# A wrong proof that every loop of rotations contracts, and its repair

The attempt below is **wrong**. It assumes that an SU(2) matrix can be assigned continuously to every rotation, and so loses the vortex of a triangular antiferromagnet.

## Conventions and model

Rotations are active and right-handed. With the Pauli matrices $\boldsymbol\sigma$, the rotation $R(\mathbf n,\theta)$ by an angle $\theta$ about a unit axis $\mathbf n$ is represented by

$$U=q_0\mathbb 1-i\,\mathbf q\cdot\boldsymbol\sigma,\qquad q_0=\cos\frac\theta2,\quad \mathbf q=\mathbf n\sin\frac\theta2. \tag{1}$$

Every SU(2) matrix has this form, with $\det U=q_0^2+|\mathbf q|^2=1$. The four-vector $q=(q_0,\mathbf q)$ therefore identifies SU(2) with the unit sphere $S^3$.

This sphere is *simply connected*: every loop on it shrinks continuously to a point. Indeed, a loop can be deformed into a smooth one, which misses some point. Stereographic projection from that point carries it into ordinary space, where scaling shrinks it.

The rotation matrix follows from

$$R_{jk}=\tfrac12\operatorname{tr}\left(\sigma_jU\sigma_kU^\dagger\right). \tag{2}$$

Matrices $U$ and $U'$ give the same rotation precisely when $U^\dagger U'$ commutes with all three Pauli matrices, that is, when $U'=\pm U$.

As a model for a layer of a triangular antiferromagnet such as NaCrO₂, take classical unit spins on a triangular lattice of spacing $a$, with energy $J\,\mathbf s_i\cdot\mathbf s_j$ per nearest-neighbour bond and $J>0$. All results below are the model's.

The three bonds of a triangle have energy $\frac J2(|\mathbf s_1+\mathbf s_2+\mathbf s_3|^2-3)$. Ground states thus have zero spin sum on each triangle:

$$\mathbf s_i=R\,(\cos\gamma_i,\ \sin\gamma_i,\ 0)^T,$$

with $\gamma_i=0,\ 2\pi/3,\ 4\pi/3$ on the three sublattices. Two non-collinear spins fix $R$, so the ground states correspond one-to-one to the rotation group SO(3).

A *texture* is a slowly varying field $R(r,\varphi)$ in polar coordinates. On the rim of a disc of radius $L$, impose the **$2\pi$ loop** $R(\hat{\mathbf x},\varphi)$, $0\le\varphi\le2\pi$. What does it cost to fill the disc?

## The wrong attempt

1. Each rotation corresponds to two matrices, $\pm U$.
2. Choose one of them, $U(R)$, continuously over all of SO(3). **(Faulty.)**
3. Each closed loop of rotations then gives a closed loop in SU(2).
4. That loop contracts on $S^3$, and Eq. (2) turns this into a contraction in SO(3).
5. Laying the stages of the contraction on concentric circles fills the disc with a smooth texture that depends on $r/L$ and $\varphi$.
6. For an energy quadratic in gradients, the density scales as $L^{-2}$ and the area as $L^2$.

**Wrong answer:** SO(3) is simply connected, the $2\pi$ loop needs no vortex core, and its energy is independent of $L$.

## The symptom

Follow the $2\pi$ loop continuously with Eq. (1):

$$V(\varphi)=\cos\frac\varphi2\,\mathbb 1-i\sin\frac\varphi2\,\sigma_x,\qquad V(0)=\mathbb 1,\quad V(2\pi)=-\mathbb 1. \tag{3}$$

The rotation returns to its start, but the matrix does not.

The supposed choice must satisfy $U(R(\hat{\mathbf x},\varphi))=g(\varphi)V(\varphi)$ with $g=\pm1$. Both matrices are continuous in $\varphi$, so $g$ is constant. At the two ends, the identity rotation then receives both $g\mathbb 1$ and $-g\mathbb 1$, a contradiction.

## The faulty line

Line 2 is false: **no continuous global choice $U(R)$ exists.** A local choice does exist. Near a reference point $q_*$, take the sign that makes $q\cdot q_*>0$. The slip extends this local rule to the whole group.

For example, the rule $q_0\ge0$ selects $V$ for $\varphi<\pi$ and $-V$ for $\varphi>\pi$. It jumps from $-i\sigma_x$ to $+i\sigma_x$, so line 4 has no continuous loop to contract.

## The mended derivation

**The manifold.** Label each rotation by the vector $\theta\mathbf n$ with $0\le\theta\le\pi$. These vectors fill a ball of radius $\pi$, corresponding to the hemisphere $q_0\ge0$. On its surface $q_0=0$, and opposite points represent $q$ and $-q$, hence the same rotation. SO(3) is therefore this ball with antipodal surface points identified. Equivalently, it is $S^3$ with $q$ and $-q$ identified, the real projective space $\mathbb{RP}^3$.

**Lifting.** Chaining the local choices along a path of rotations gives a continuous path on $S^3$, called its *lift*, which is unique once its start is chosen. For a closed loop,

$$q_{\rm end}=\nu\,q_{\rm start},\qquad \nu=\pm1.$$

The local choices make Eq. (2) a covering map. By the homotopy lifting theorem, a continuous deformation of the loop deforms its lift continuously, so $\nu$ cannot change.

**Classification.** Consider loops that start at the identity, with lifts that start at $\mathbb 1$.

- If $\nu=+1$, the lift is closed. It contracts on $S^3$, and so the loop contracts.
- If $\nu=-1$, the lift is an open path from $\mathbb 1$ to $-\mathbb 1$. The loop cannot contract, because a constant loop has $\nu=+1$. Any two such lifts deform into each other with their ends fixed, since $S^3$ is simply connected.

Traversing loops in succession multiplies their signs. The *fundamental group*, the group of loop classes under this operation, is therefore

$$\boxed{\pi_1(\mathrm{SO}(3))=\mathbb Z_2.}$$

By Eq. (3), the $2\pi$ loop has $\nu=-1$. The spin order must break down somewhere inside the disc, at the core of a **$\mathbb Z_2$ vortex**. A loop around two such vortices has $\nu=+1$.

**The $4\pi$ loop.** An explicit contraction is

$$q(\beta,\varphi)=(\sin\beta\cos\varphi,\ \sin\beta\sin\varphi,\ \cos\beta,\ 0). \tag{4}$$

This is a closed loop of unit vectors for every $\beta$. At $\beta=\pi/2$ it represents $R(\hat{\mathbf x},2\varphi)$, and at $\beta=0$ it is a single point.

## The size of the error

**Stiffness.** Work to second order in gradients. For each direction $\mu$ in the layer, define the twist $\boldsymbol\Omega_\mu$ by $R^T(\partial_\mu R)\mathbf v=\boldsymbol\Omega_\mu\times\mathbf v$ for any vector $\mathbf v$. Equations (1) and (2) give

$$U^\dagger\partial_\mu U=-\tfrac i2\boldsymbol\Omega_\mu\cdot\boldsymbol\sigma,\qquad |\boldsymbol\Omega_\mu|=2|\partial_\mu q|.$$

Across a bond $\boldsymbol\delta$, the relative rotation vector is $\mathbf w=\sum_\mu\delta_\mu\boldsymbol\Omega_\mu$, evaluated at the midpoint. For $\gamma_j-\gamma_i=2\pi/3$, the change in bond energy, averaged over the sublattices, is

$$J\left[-\frac{\sqrt3}{2}w_3+\frac{w_1^2+w_2^2}{8}+\frac{w_3^2}{4}\right].$$

Each site has three such bond vectors. They sum to zero, which removes the linear term, and $\sum\boldsymbol\delta\boldsymbol\delta^T$ is $\frac32a^2$ times the unit matrix. Dividing by the area per site, $\sqrt3a^2/2$, gives

$$E=\frac\rho2\int d^2r\sum_\mu\left(|\boldsymbol\Omega_\mu|^2+\Omega_{\mu,3}^2\right),\qquad \rho=\frac{\sqrt3}{4}J. \tag{5}$$

**The vortex.** Let the order be intact outside a central core of radius $r_0$. Every circle with $r_0\le r\le L$ then has $\nu=-1$. Its lift joins antipodal points and has length at least $\pi$.

The twist per unit azimuth, $\boldsymbol\Omega_\varphi$, thus obeys $\oint|\boldsymbol\Omega_\varphi|\,d\varphi\ge2\pi$. The Cauchy–Schwarz inequality gives $\oint|\boldsymbol\Omega_\varphi|^2d\varphi\ge2\pi$. Dropping the other, non-negative terms of Eq. (5) bounds the energy outside the core:

$$E\ge\frac\rho2\int_{r_0}^L\frac{2\pi}{r}\,dr=\pi\rho\ln\frac L{r_0}. \tag{6}$$

The texture $R(\hat{\mathbf x},\varphi)$ attains this bound, so it is the minimum.

With an assumed $J$ = 4 meV and an assumed $r_0$ = 3 nm, the stiffness is 1.73 meV, and Eq. (6) gives:

| $L$ (nm) | Minimum energy outside core (meV) | Rise from first row (meV) | Rise in the wrong attempt (meV) |
|---|---|---|---|
| 30 | 12.5 | 0 | 0 |
| 300 | 25.1 | 12.5 | 0 |
| 3000 | 37.6 | 25.1 | 0 |

**The contractible case.** For the $4\pi$ loop, insert $\beta=2\arctan(r/L)$ into Eq. (4). This fills the disc smoothly. Using $r\,d\beta/dr=\sin\beta$ in Eq. (5) and integrating over $\varphi$ gives

$$E_{4\pi}=2\pi\rho\int_0^{\pi/2}(5+\cos^2\beta)\sin\beta\,d\beta=\frac{32\pi}{3}\rho.$$

This texture has no core and costs 58.0 meV, independent of $L$.

The attempt's scaling argument therefore holds for the $4\pi$ loop and fails for the $2\pi$ loop. There it misses $\pi\rho\ln10$ = 12.5 meV for each tenfold increase in radius, an error that grows without bound with the size of the layer.

The bound of Eq. (6) is what defeats the scaling argument, as the plot of energy against $L$ shows for $J$ = 4 meV and $r_0$ = 3 nm. The minimum energy of the $2\pi$ loop outside the core is a rising straight line on the logarithmic axis, whereas the wrong attempt, matched to it at $L$ = 30 nm, stays flat. The smooth $4\pi$ texture costs 58.0 meV at every radius, so the single vortex is the more expensive of the two in a large enough disc.

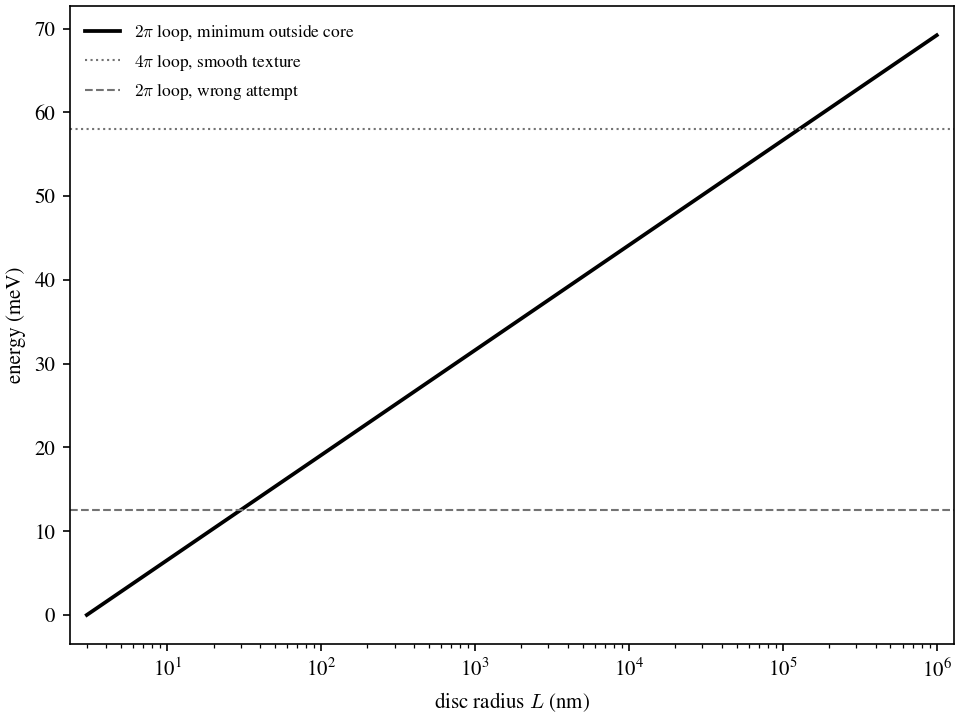

